Dear colleague,

In a square array of matched circular vias of radius $a$ and pitch $P$, the in-plane stress deviator in the matrix is

$$\sigma_{yy}-\sigma_{xx}+2i\sigma_{xy}=\frac{E\,e\,a^2}{1-\nu}\,W(z),\qquad z=x+iy,$$

where $W$ is the Weierstrass elliptic function with periods $P$ and $iP$. I derive this below and then apply it to copper vias in silicon.

## Premises and conventions

1. Vias and matrix are bonded and linearly elastic. They share one isotropic Young modulus $E>0$ and one Poisson ratio $\nu$, with $-1<\nu<1/2$. Strains are small.
2. The vias are parallel cylinders centred at $w=mP+inP$ for all integers $m,n$, with $a<P/2$.
3. If cut free, a via would strain by $e$ in all three directions relative to the matrix. Thus $e>0$ means an oversized via.
4. The section lies deep in the solid: the in-plane displacement does not depend on the axial coordinate, and the axial strain is a constant $\varepsilon_0$.
5. The mean in-plane strain is equibiaxial, with value $\eta$ along both $x$ and $y$.

Tension is positive. Let $\chi=1$ in the vias and $0$ in the matrix. The Lamé constants are $\lambda$ and $\mu=E/[2(1+\nu)]$.

## Step 1: from elasticity to a Poisson equation

Try the in-plane displacement $u_i=\eta x_i+\partial_i\phi$ with $\phi$ periodic. Hooke's law gives

$$\sigma_{ij}=\lambda(2\eta+\varepsilon_0+\nabla^2\phi)\delta_{ij}+2\mu(\eta\,\delta_{ij}+\partial_i\partial_j\phi)-(3\lambda+2\mu)e\chi\,\delta_{ij}.$$

Equilibrium, $\partial_j\sigma_{ij}=0$, holds if $(\lambda+2\mu)\nabla^2\phi-(3\lambda+2\mu)e\chi$ is constant. The cell average of $\nabla^2\phi$ vanishes because $\phi$ is periodic, and this fixes the constant:

$$\nabla^2\phi=\beta e(\chi-f),\qquad \beta=\frac{3\lambda+2\mu}{\lambda+2\mu}=\frac{1+\nu}{1-\nu},\qquad f=\frac{\pi a^2}{P^2}.$$

The source has zero mean, so a periodic solution exists and is unique up to an additive constant. Eliminating $\chi$ from the stress leaves

$$\sigma_{ij}=2\mu(\partial_i\partial_j\phi-\delta_{ij}\nabla^2\phi)+p\,\delta_{ij},$$

with $p$ a constant. On a via wall with normal $(n_x,n_y)$ and tangent $(-n_y,n_x)$, the first term gives the traction $2\mu(-\partial_t\partial_y\phi,\ \partial_t\partial_x\phi)$, where $\partial_t$ is the derivative along the wall. Since $\nabla\phi$ is continuous, so are displacement and traction.

This is the only stress field for the given mean strains. The difference of two solutions would be a periodic displacement without load; its elastic energy is zero, and hence so is its strain.

## Step 2: the deviator as a complex derivative

Define $D=\sigma_{yy}-\sigma_{xx}+2i\sigma_{xy}$ and $\partial_z=\tfrac12(\partial_x-i\partial_y)$. Terms proportional to $\delta_{ij}$ cancel, so

$$D=2\mu(\phi_{yy}-\phi_{xx}+2i\phi_{xy})=-8\mu\,\partial_z^2\phi.$$

The strains $\eta$ and $\varepsilon_0$ have therefore dropped out. With $\nabla^2=4\partial_z\partial_{\bar z}$,

$$\partial_{\bar z}D=-2\mu\,\partial_z\nabla^2\phi=0\quad\text{in the matrix},$$

because $\nabla^2\phi$ is constant there. So $D$ is analytic in the matrix and has periods $P$ and $iP$.

## Step 3: what one via contributes

Take the via at the origin and let $\phi_0(r)$ solve $\nabla^2\phi_0=\beta e$ for $r<a$ and $\nabla^2\phi_0=0$ for $r>a$. Integrating $(r\phi_0')'=r\nabla^2\phi_0$ from the centre gives

$$\phi_0'=\frac{\beta e\,r}{2}\ (r<a),\qquad \phi_0'=\frac{\beta e\,a^2}{2r}\ (r>a).$$

Outside, up to a constant, $\phi_0=\tfrac14\beta e a^2(\ln z+\ln\bar z)$. Hence

$$-8\mu\,\partial_z^2\phi_0=\frac{A}{z^2},\qquad A=2\mu\beta e a^2=\frac{E\,e\,a^2}{1-\nu}.$$

The remainder $\psi=\phi-\phi_0$ satisfies $\nabla^2\psi=-\beta e f$ throughout the disc $|z|<P-a$, which no other via enters. So $h=-8\mu\,\partial_z^2\psi$ is analytic in that whole disc, and

$$D=\frac{A}{z^2}+h(z),\qquad a<|z|<P-a.$$

The right-hand side continues the matrix field into the via as an analytic function with a double pole and no residue. This continuation is a mathematical device, not the stress inside the via.

## Step 4: summing the lattice

The Weierstrass function

$$W(z)=\frac1{z^2}+\sum_{w\neq0}\left[\frac1{(z-w)^2}-\frac1{w^2}\right]$$

has the same periods and, after multiplication by $A$, the same singular parts. The continued $D-AW$ is thus free of poles and doubly periodic, hence bounded. By Liouville's theorem it is a constant $C$.

A quarter turn fixes $C$. The source $\chi-f$ is unchanged by $z\to iz$, so $\phi$, taken with zero mean, is unchanged too. Differentiating $\phi(iz)=\phi(z)$ twice brings out $i^2$, so $D(iz)=-D(z)$. Relabelling $w\to iw$ in the sum gives $W(iz)=-W(z)$. Therefore $C=-C=0$, and

$$\boxed{D=\frac{E\,e\,a^2}{1-\nu}\,W(z)\quad\text{in the matrix}.}$$

For a stress map you can sum by rows. The identity $\sum_m(z-mP)^{-2}=(\pi/P)^2/\sin^2(\pi z/P)$ handles each row. The sum over rows converges exponentially and has the periods and singular parts of $W$, so the two differ by a constant. The zero of $W$ at the cell centre, proved in Step 5, fixes that constant:

$$W(z)=\frac{\pi^2}{P^2}\sum_{n=-\infty}^{\infty}\left[\frac1{\sin^2(\pi z/P-i\pi n)}-\frac1{\cosh^2(\pi(n-\frac12))}\right].$$

## Step 5: values at the symmetry points

**Cell centre.** At $z_c=P(1+i)/2$, midway among four vias, $iz_c=z_c-P$. Periodicity gives $W(z_c)=W(iz_c)=-W(z_c)$, so $W(z_c)=0$.

**Midpoints.** Let $w_1=W(P/2)$. The quarter turn gives $W(iP/2)=-w_1$. To find $w_1$, note that $W'$ is odd and periodic, so it vanishes at the three half-periods. It has one triple pole per cell and therefore no other zeros. Since $W$ takes each value twice per cell, its half-period values $w_1,0,-w_1$ are each taken doubly there and nowhere else; they are distinct. The functions $W'^2$ and $4W(W^2-w_1^2)$ then have the same zeros, poles and leading term $4/z^6$, so

$$W'^2=4W(W^2-w_1^2).$$

On the real interval $0<x<P/2$, $W$ is real and falls monotonically from $+\infty$ to $w_1$. It cannot cross zero, because that value belongs to the cell centre; hence $w_1>0$. Separating variables and putting $W=w_1/s^2$,

$$\frac P2=\int_{w_1}^{\infty}\frac{dW}{2\sqrt{W(W^2-w_1^2)}}=\frac1{\sqrt{w_1}}\int_0^1\frac{ds}{\sqrt{1-s^4}}=\frac{\Gamma(1/4)^2}{4\sqrt{2\pi\,w_1}}.$$

The last integral is a beta function after $t=s^4$. Solving for $w_1$,

$$W(P/2)=\frac{\Gamma(1/4)^4}{8\pi P^2}=\frac{6.875}{P^2}.$$

The two nearest vias alone would give $2/(P/2)^2=8/P^2$; the rest of the lattice lowers this by 14.1 percent.

## Copper vias in silicon

Take $a=$ 2500 nm and $P=$ 10000 nm, cooled by 100 K from a stress-free state. The model gives both solids the same isotropic moduli. For each crystal I form the bulk modulus $k=(C_{11}+2C_{12})/3$ and the Voigt shear modulus $G=(C_{11}-C_{12}+3C_{44})/5$, then take the arithmetic mean over the two solids.

| Compiled value | Cu | Si |
|---|---|---|
| $C_{11}$ (GPa) | 168.3 | 165.64 |
| $C_{12}$ (GPa) | 121.2 | 63.94 |
| $C_{44}$ (GPa) | 75.7 | 79.51 |
| linear expansion (ppm/K) | 16.5 | 2.6 |

The elastic constants are those listed by Blaschke for Cu and by Oses (2018) for Si. The expansions, listed by Kaye and Laby Online for 293 K, are held constant during cooling.

The means are $k=$ 117 GPa and $G=$ 61.4 GPa. From $E=9kG/(3k+G)$ and $\nu=(3k-2G)/[2(3k+G)]$,

$$\frac{E}{1-\nu}=\frac{18kG}{3k+4G},$$

which is 217 GPa. Copper shrinks more than silicon, so the misfit is negative: $e=-(\alpha_{\rm Cu}-\alpha_{\rm Si})|\Delta T|=$ −0.00139.

Midway between $x$-neighbours the model gives

$$\sigma_{yy}-\sigma_{xx}=\frac{E\,e}{1-\nu}\,\frac{a^2}{P^2}\,\frac{\Gamma(1/4)^4}{8\pi}=−130\ \text{MPa},\qquad \sigma_{xy}=0.$$

The stress along the line joining the two vias is thus the more tensile one, by 130 MPa. Midway between $y$-neighbours the difference has the opposite sign, and at the cell centre it is zero.

How does the stress difference vary between two $x$-neighbours, and how well do those two vias alone account for it? The plot follows $\sigma_{yy}-\sigma_{xx}$ along the line $y=0$ from wall to wall, for $a=$ 2500 nm, $P=$ 10000 nm and cooling by 100 K. Its magnitude is smallest at the midpoint and rises towards both walls; the two vias alone overstate it by nearly the same amount all along the line, 21 MPa at the midpoint.

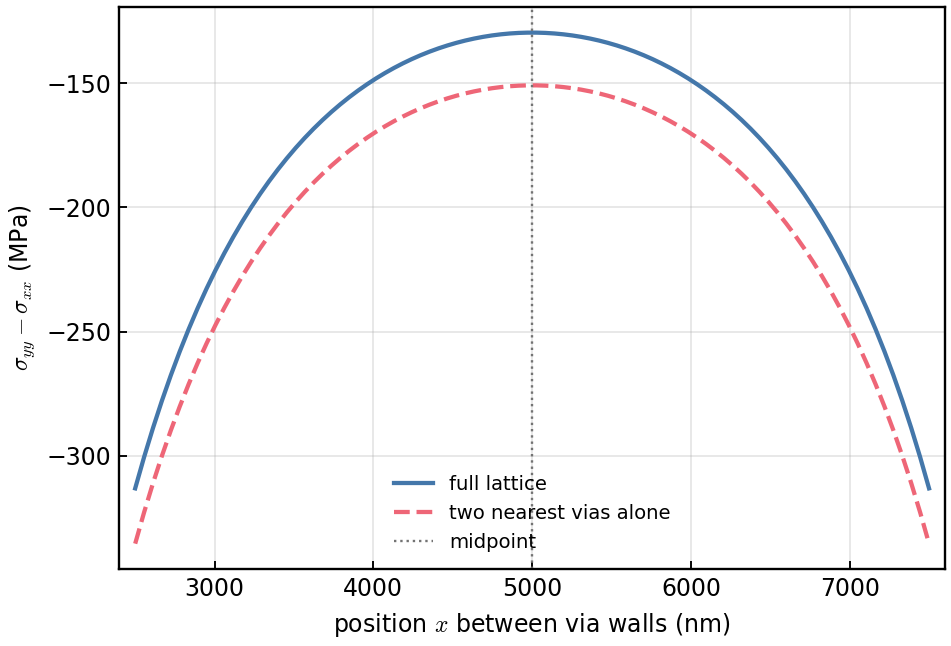

